# Why can't an equilibrium autocorrelation oscillate when the rates obey detailed balance?

## Question

I am modelling the vibrational relaxation of O₂ diluted in argon, the process gas of an oxidation chamber, with the Montroll–Shuler master equation. Its rate matrix is not symmetric, so I do not see what forbids complex eigenvalues. How does one prove that detailed balance rules out oscillating autocorrelations and resonance peaks in their spectra?

Also, if I start every molecule in level 2, the population of level 1 rises, overshoots its equilibrium value and comes back down. How does that fit with the theorem? What are the relaxation rates and their weights in this model?

## Answer

**Conventions.** Take a Markov jump process on $N\ge2$ states with time-independent rates. For $i\ne j$, $W_{ij}\ge0$ is the rate of the jump $j\to i$, and

$$\frac{dp_i}{dt}=\sum_j W_{ij}p_j,\qquad W_{jj}=-\sum_{i\ne j}W_{ij}.$$

Let the process be irreducible: each state can be reached from each other state through jumps of nonzero rate. Detailed balance is the premise that a normalised distribution $\pi_i>0$ satisfies

$$W_{ij}\pi_j=W_{ji}\pi_i .\tag{1}$$

Summing over $j$ gives $\sum_jW_{ij}\pi_j=\pi_i\sum_jW_{ji}=0$, so $\pi$ is stationary. An observable $A$ is a real function of the state, with values $A_i$. Angle brackets denote averages in the stationary process, $\delta A=A-\langle A\rangle$, and an upright $\mathrm i$ is the imaginary unit.

### Problem 1. Make the rate matrix symmetric

*Let $D$ be the diagonal matrix with entries $\sqrt{\pi_i}$. Show that $S=D^{-1}WD$ is symmetric, and express its elements through the rates.*

**Solution.** The elements are

$$S_{ij}=\pi_i^{-1/2}W_{ij}\pi_j^{1/2}=\frac{W_{ij}\pi_j}{\sqrt{\pi_i\pi_j}}.$$

The denominator is symmetric in $i$ and $j$, and the numerator is symmetric by (1). Hence $S_{ij}=S_{ji}$. In the product $S_{ij}S_{ji}$ the factors of $\pi$ cancel, so $S_{ij}^2=W_{ij}W_{ji}$. The off-diagonal elements are non-negative, which fixes the sign of the root:

$$S_{ij}=\sqrt{W_{ij}W_{ji}}\quad(i\ne j),\qquad S_{ii}=W_{ii}.\tag{2}$$

By the spectral theorem, the real symmetric matrix $S$ has real eigenvalues $-\lambda_k$ and a complete orthonormal set of real eigenvectors $u_k$, with components $u_k(i)$. Since $W=DSD^{-1}$, the matrix $W$ has the same eigenvalues, with eigenvectors $Du_k$. It is therefore diagonalisable and has no complex eigenvalue.

### Problem 2. Find the sign of the eigenvalues

*Show that $\lambda_k\ge0$ and that the eigenvalue zero is simple.*

**Solution.** Write an arbitrary real vector as $v_i=\sqrt{\pi_i}\,g_i$. Inserting the definition of $W_{jj}$ gives

$$v^{\mathsf T}Sv=\sum_{i,j}g_iW_{ij}\pi_jg_j=\sum_{i\ne j}W_{ij}\pi_j\,(g_ig_j-g_j^2).$$

By (1), exchanging the names $i$ and $j$ leaves the factor $W_{ij}\pi_j$ unchanged and turns $g_j^2$ into $g_i^2$. The average of the two forms is

$$v^{\mathsf T}Sv=-\frac12\sum_{i\ne j}W_{ij}\pi_j\,(g_i-g_j)^2\le0.\tag{3}$$

With $v=u_k$ the left side is $-\lambda_k$, so $\lambda_k\ge0$.

For the sum to vanish, $g_i=g_j$ must hold for each pair joined by a nonzero rate. Irreducibility then makes $g$ constant. A constant $g$ does give a zero mode, because $W\pi=0$. We can thus order the modes as

$$0=\lambda_0<\lambda_1\le\dots\le\lambda_{N-1},\qquad u_0(i)=\sqrt{\pi_i}.$$

### Problem 3. Decompose the correlation functions

*Expand $C_{AB}(t)=\langle\delta A(t)\,\delta B(0)\rangle$ in the modes. Show that the autocorrelation $C_A=C_{AA}$ is completely monotone, meaning that $(-1)^r\,d^rC_A/dt^r\ge0$ for $t>0$ and $r=0,1,2,\dots$*

**Solution.** The probability of being in state $i$ a time $t\ge0$ after being in state $j$ is an element of $e^{Wt}=De^{St}D^{-1}$:

$$P(i,t|j)=\sqrt{\frac{\pi_i}{\pi_j}}\sum_{k\ge0}u_k(i)\,u_k(j)\,e^{-\lambda_kt}.\tag{4}$$

Define the amplitudes

$$c_k[A]=\sum_i\sqrt{\pi_i}\,A_i\,u_k(i).$$

The two-time average is then

$$\langle A(t)B(0)\rangle=\sum_{i,j}A_i\,P(i,t|j)\,\pi_jB_j=\sum_{k\ge0}c_k[A]\,c_k[B]\,e^{-\lambda_kt}.$$

Since $c_0[A]=\langle A\rangle$, subtracting the product of the means removes the zero mode:

$$C_{AB}(t)=\sum_{k\ge1}c_k[A]\,c_k[B]\,e^{-\lambda_kt},\qquad t\ge0.\tag{5}$$

Now put $B=A$ and write $c_k=c_k[A]$. Stationarity makes an autocorrelation even in time, so

$$\boxed{C_A(t)=\sum_{k\ge1}c_k^2\,e^{-\lambda_k|t|}}\tag{6}$$

At $t=0$ this gives $\sum_{k\ge1}c_k^2=\langle\delta A^2\rangle$. From here on take $A$ to be non-constant, so that at least one of these amplitudes is nonzero. For $t>0$,

$$(-1)^r\frac{d^rC_A}{dt^r}=\sum_{k\ge1}c_k^2\,\lambda_k^r\,e^{-\lambda_kt}>0.$$

The cases $r=0,1,2$ say that $C_A$ is positive, decreasing and convex. It has no zero, no extremum and no inflection point at $t>0$, so it does not oscillate.

### Problem 4. Find the spectrum

*With the two-sided convention $J_A(\omega)=\int_{-\infty}^{\infty}C_A(t)\,e^{\mathrm i\omega t}dt$, where $\omega$ is an angular frequency, show that $J_A$ has no peak at $\omega\ne0$. Bound the correlation time and the half-width in terms of $\lambda_1$.*

**Solution.** Each exponential transforms as

$$2\int_0^\infty e^{-\lambda t}\cos\omega t\,dt=\frac{2\lambda}{\lambda^2+\omega^2}.$$

The spectrum is therefore a sum of Lorentzians with non-negative weights, all centred at zero frequency:

$$\boxed{J_A(\omega)=\sum_{k\ge1}\frac{2c_k^2\,\lambda_k}{\lambda_k^2+\omega^2}}\tag{7}$$

Its slope is

$$\frac{dJ_A}{d\omega}=-\sum_{k\ge1}\frac{4c_k^2\,\lambda_k\,\omega}{(\lambda_k^2+\omega^2)^2},$$

which is negative for $\omega>0$. The even function $J_A$ thus falls from its maximum at $\omega=0$ towards zero, with no resonance peak.

Introduce the normalised weights $w_k=c_k^2/\langle\delta A^2\rangle$, which add up to 1. The correlation time is

$$\tau_A=\int_0^\infty\frac{C_A(t)}{C_A(0)}\,dt=\sum_{k\ge1}\frac{w_k}{\lambda_k}\le\frac1{\lambda_1}.\tag{8}$$

The half-width $\omega_{1/2}$ is defined by $J_A(\omega_{1/2})=J_A(0)/2$, that is,

$$\sum_{k\ge1}\frac{w_k\lambda_k}{\lambda_k^2+\omega_{1/2}^2}=\frac{\tau_A}{2}.\tag{9}$$

This has one positive root, because $J_A$ decreases strictly. The ratio $J_A(\omega)/J_A(0)$ is an average of the factors $\lambda_k^2/(\lambda_k^2+\omega^2)$ with weights proportional to $w_k/\lambda_k$. At $\omega=\lambda_1$ each factor is at least $1/2$, so $\omega_{1/2}\ge\lambda_1$.

### Problem 5. Drop detailed balance

*Four states $j=0,1,2,3$ form a ring, with jumps $j\to j+1$ (modulo 4) at rate $a$ and no reverse jumps. Find the autocorrelation and the spectrum of $A=(1,0,-1,0)$.*

**Solution.** The distribution $\pi_j=1/4$ is stationary. It violates (1), since each link carries a flux $a/4$ forwards and none backwards.

The observable is the real part of $\mathrm i^{\,j}$, and each jump multiplies $\mathrm i^{\,j}$ by $\mathrm i$. The mean of this complex quantity therefore changes at $a(\mathrm i-1)$ times its own value, and after a start in $j$ it equals $\mathrm i^{\,j}e^{(\mathrm i-1)at}$. Multiply the real part by $A_j/4$ and sum over $j$. As $\langle A\rangle=0$, the result is

$$C_A(t)=\tfrac12e^{-a|t|}\cos at,$$

with the transform

$$J_A(\omega)=\frac12\sum_\pm\frac{a}{a^2+(\omega\pm a)^2}=\frac{a\,(2a^2+\omega^2)}{4a^4+\omega^4}.$$

For $\omega>0$ the slope vanishes where $\omega^4+4a^2\omega^2-4a^4=0$, that is, at $\omega^2=(2\sqrt2-2)\,a^2$. There $J_A=(1+\sqrt2)/(4a)$, which exceeds $J_A(0)=1/(2a)$. This stationary process has an oscillating autocorrelation and a peak at nonzero frequency, so stationarity cannot replace (1) in the theorem.

### Problem 6. Solve the Montroll–Shuler ladder

*Model an O₂ molecule as a harmonic oscillator with levels $E_n=n\varepsilon$, $n=0,1,2,\dots$, whose state is specified by $n$. It collides with an argon bath at fixed temperature $T$; dilution enters as the premise that the molecules do not collide with one another. Take the rates to be*

$$W_{n-1,n}=\kappa n,\qquad W_{n+1,n}=\kappa q\,(n+1),\qquad q=e^{-\varepsilon/k_BT},$$

*with no other jumps. Here $\kappa$ is the rate of $1\to0$. Check detailed balance, write down $S$, and solve the master equation for a start in level $j$.*

**Solution.** For the Boltzmann distribution $\pi_n=(1-q)q^n$, the upward and downward fluxes between $n$ and $n+1$ both equal $\kappa(n+1)(1-q)q^{n+1}$. Thus (1) holds, and (2) gives

$$S_{n,n+1}=S_{n+1,n}=\kappa\sqrt q\,(n+1),\qquad S_{nn}=-\kappa\,[\,n+q(n+1)\,].$$

The ladder is infinite, so the expansion (4) needs its own derivation. The master equation reads

$$\frac{dp_n}{dt}=\kappa\,[(n+1)p_{n+1}-np_n]+\kappa q\,[\,np_{n-1}-(n+1)p_n].$$

Multiplying by $z^n$ and summing gives an equation for $G(z,t)=\sum_np_nz^n$:

$$\partial_tG=\kappa(1-z)\,[(1-qz)\,\partial_zG-qG].$$

Define

$$G_0(z)=\frac{1-q}{1-qz},\qquad x(z)=\frac{1-z}{1-qz},\qquad\gamma=\kappa(1-q).$$

These functions obey $(1-qz)G_0'=qG_0$ and $(1-z)(1-qz)\,x'=-(1-q)x$. Substituting $G=G_0\,H(x,t)$ therefore leaves

$$\partial_tH=-\gamma x\,\partial_xH,$$

whose solution is $H(x,t)=H(xe^{-\gamma t},0)$.

A start in level $j$ means $G(z,0)=z^j$. In terms of $x$ we have $z=(1-x)/(1-qx)$ and $G_0=1-qx$, so $H(x,0)=(1-x)^j/(1-qx)^{j+1}$. Hence

$$G(z,t)=G_0(z)\,\frac{(1-xy)^j}{(1-qxy)^{j+1}},\qquad y=e^{-\gamma t}.\tag{10}$$

### Problem 7. Extract the modes and prove them complete

*Bring (10) into the form (4), and show that (5) to (9) hold on the infinite ladder for observables of finite variance.*

**Solution.** Define $f_k(n)$ by the power series

$$F_n(s)=\frac{(1-s/q)^n}{(1-s)^{n+1}}=\sum_{k\ge0}f_k(n)\,s^k.$$

Write $1-s/q=(1-s)+(1-1/q)s$ and apply the binomial theorem. The coefficient of $s^k$ in $s^l/(1-s)^{l+1}$ is $\binom kl$, so

$$f_k(n)=\sum_{l=0}^{\min(k,n)}\binom kl\binom nl\Big(1-\frac1q\Big)^l.\tag{11}$$

This is symmetric under the exchange of $k$ and $n$. For $s$, $s'$ and $z$ near zero, two geometric series give

$$\sum_n\pi_nF_n(s)\,z^n=\frac{G_0(z)}{1-s\,x(z)},\qquad\sum_n\pi_nF_n(s)F_n(s')=\frac1{1-ss'/q}.$$

Comparing powers of $s$ and $s'$ yields

$$\sum_n\pi_nf_k(n)\,z^n=G_0\,x^k,\qquad\sum_n\pi_nf_k(n)f_l(n)=q^{-k}\delta_{kl}.\tag{12}$$

The right side of (10) is $G_0F_j(qxy)=\sum_kq^kf_k(j)\,y^k\,G_0x^k$. This series converges uniformly near $z=0$, where $|qxy|<1$. Reading off the coefficient of $z^n$ with the first relation in (12), we get

$$P(n,t|j)=\pi_n\sum_{k\ge0}q^kf_k(n)f_k(j)\,e^{-k\gamma t}.\tag{13}$$

This is (4) with

$$\boxed{\lambda_k=k\gamma,\qquad u_k(n)=\sqrt{1-q}\;q^{(k+n)/2}f_k(n)}$$

The second relation in (12) says that the $u_k$ are orthonormal. Because $u_k(n)=u_n(k)$, the same relation also reads $\sum_ku_k(n)u_k(j)=\delta_{nj}$, which is completeness.

For an observable of finite variance, the vector $\sqrt{\pi_n}A_n$ is square-summable, and Parseval's identity gives (5) and (6) with $\sum_kc_k^2<\infty$. At $t>0$ the factor $\lambda_k^re^{-\lambda_kt}$ is bounded in $k$, and so are the Lorentzians and their slopes, since $\lambda_k\ge\gamma$ for $k\ge1$. The termwise operations of Problems 3 and 4 are therefore valid on the ladder.

### Problem 8. Apply the result to dilute O₂

*Take $T$ = 1400 K, an assumed quantum $\varepsilon$ = 0.2 eV and an assumed rate $\kappa$ = 10⁴ s⁻¹. The results are those of the model with these assumed parameters. Find the weights, correlation times and half-widths for the vibrational energy and for the occupations of levels 0 and 1.*

**Solution.** Put $\bar n=q/(1-q)$. By (11), $f_1(n)=1-n/\bar n$, and its orthogonality to $f_0=1$ shows that $\langle n\rangle=\bar n$. The parameters give $q$ = 0.191, $\bar n$ = 0.235 and $\gamma$ = 8090 s⁻¹.

**Energy.** The fluctuation is $\delta E=-\varepsilon\bar nf_1(n)$, so it projects on the mode $k=1$ alone, with $c_1^2=\varepsilon^2\bar n^2/q$. Thus

$$C_E(t)=\frac{\varepsilon^2q}{(1-q)^2}\,e^{-\gamma|t|},\qquad J_E(\omega)=\frac{\varepsilon^2q}{(1-q)^2}\,\frac{2\gamma}{\gamma^2+\omega^2}.$$

Both bounds of Problem 4 are attained: $\tau_E=1/\gamma$ and $\omega_{1/2}=\gamma$.

**Occupations.** The occupation of level $j$ is the observable $\chi_j(n)=\delta_{nj}$. It has mean $\pi_j$, variance $\pi_j(1-\pi_j)$ and amplitudes

$$c_k[\chi_j]=\pi_j\,q^{k/2}f_k(j).$$

For level 0, $f_k(0)=1$, so $w_k=(1-q)q^{k-1}$. The sums (6) and (8) are a geometric and a logarithmic series:

$$C_{\chi_0}(t)=\frac{(1-q)^2\,q\,e^{-\gamma|t|}}{1-q\,e^{-\gamma|t|}},\qquad\gamma\tau_{\chi_0}=-\frac{1-q}{q}\ln(1-q).$$

For level 1, $f_k(1)=1-k/\bar n$, so

$$w_k=\frac{\pi_1}{1-\pi_1}\,q^k\Big(1-\frac k{\bar n}\Big)^2.$$

Expand the square in (8) and use $\sum_{k\ge1}q^k=\bar n$ and $\sum_{k\ge1}kq^k=\bar n^2/q$. This gives

$$\gamma\tau_{\chi_1}=\frac{\pi_1}{1-\pi_1}\Big[\frac1q-2-\ln(1-q)\Big].$$

The half-widths of the occupations follow from a numerical solution of (9), with the sum carried to $k=40$.

| Observable | $w_1$ | $w_2$ | $w_3$ | $\tau$ (s) | $\omega_{1/2}$ (s⁻¹) |
|---|---|---|---|---|---|
| Energy | 1 | 0 | 0 | 1.24 × 10⁻⁴ | 8090 |
| Level 0 | 0.809 | 0.154 | 0.0294 | 1.11 × 10⁻⁴ | 8630 |
| Level 1 | 0.367 | 0.372 | 0.174 | 7.79 × 10⁻⁵ | 1.13 × 10⁴ |

The three observables draw on the same rates $k\gamma$ with different weights. Of the three, the occupation of level 1 has the shortest correlation time and the widest spectrum.

By (7), no function of $n$ with finite variance has a spectral peak at the vibrational frequency $\varepsilon/\hbar$. The bond displacement connects $n$ to $n\pm1$ and is not a function of $n$, so it lies outside the premises of (7).

### Problem 9. Explain the overshoot

*In the same model, start the molecule in level 2. Show that the population of level 1 overshoots, and reconcile this with (6).*

**Solution.** By (13),

$$P(1,t|2)-\pi_1=\pi_1\sum_{k\ge1}q^kf_k(1)f_k(2)\,e^{-k\gamma t}.$$

The right side is the cross-correlation $C_{\chi_1\chi_2}(t)$ divided by $\pi_2$. It falls under (5), whose coefficients are products of two different amplitudes.

The slowest term has the coefficient $\pi_1q\,(1-1/\bar n)(1-2/\bar n)$, which is positive because $\bar n<1$ here. The population thus starts at zero and approaches $\pi_1$ from above, so it passes through a maximum. All the coefficients together add up to $-\pi_1$, since $P(1,0|2)=0$, so at least one of them is negative.

The coefficient of $z$ in (10), for $j=2$, gives the closed form

$$P(1,t|2)=\frac{(1-q)(1-y)\,[\,q+2(1-3q+q^2)\,y+qy^2\,]}{(1-qy)^4}.$$

Its maximum, found numerically, is 0.431 at $t$ = 6.96 × 10⁻⁵ s, against the equilibrium value $\pi_1$ = 0.154.

The overshoot comes from real decaying exponentials with coefficients of both signs. In the equilibrium autocorrelation of the same level the coefficients are the squares $c_k[\chi_1]^2$, so that function is completely monotone and its spectrum falls steadily from $\omega=0$.

The plot below shows the population of level 1 against $\gamma t$ for two starting levels, with $q$ = 0.191 and $\gamma$ = 8090 s⁻¹. After a start in level 2 it rises through $\pi_1$, peaks at $\gamma t$ = 0.56 and comes back down. After a start in level 1 it is the shifted and rescaled autocorrelation, $P(1,t|1)=\pi_1+C_{\chi_1}(t)/\pi_1$, and falls to the same limit with no extremum or inflection point, as (6) requires.

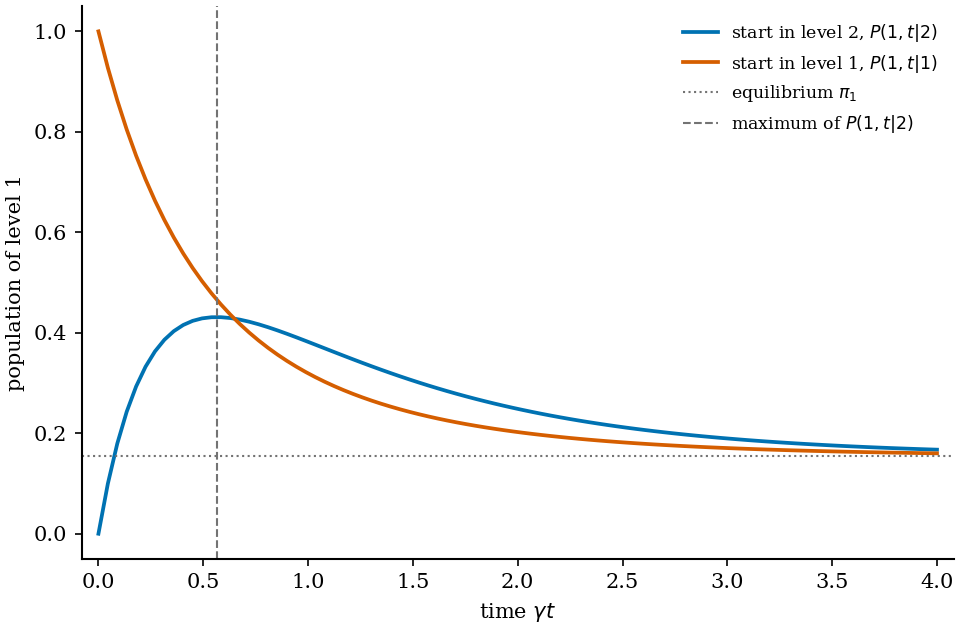

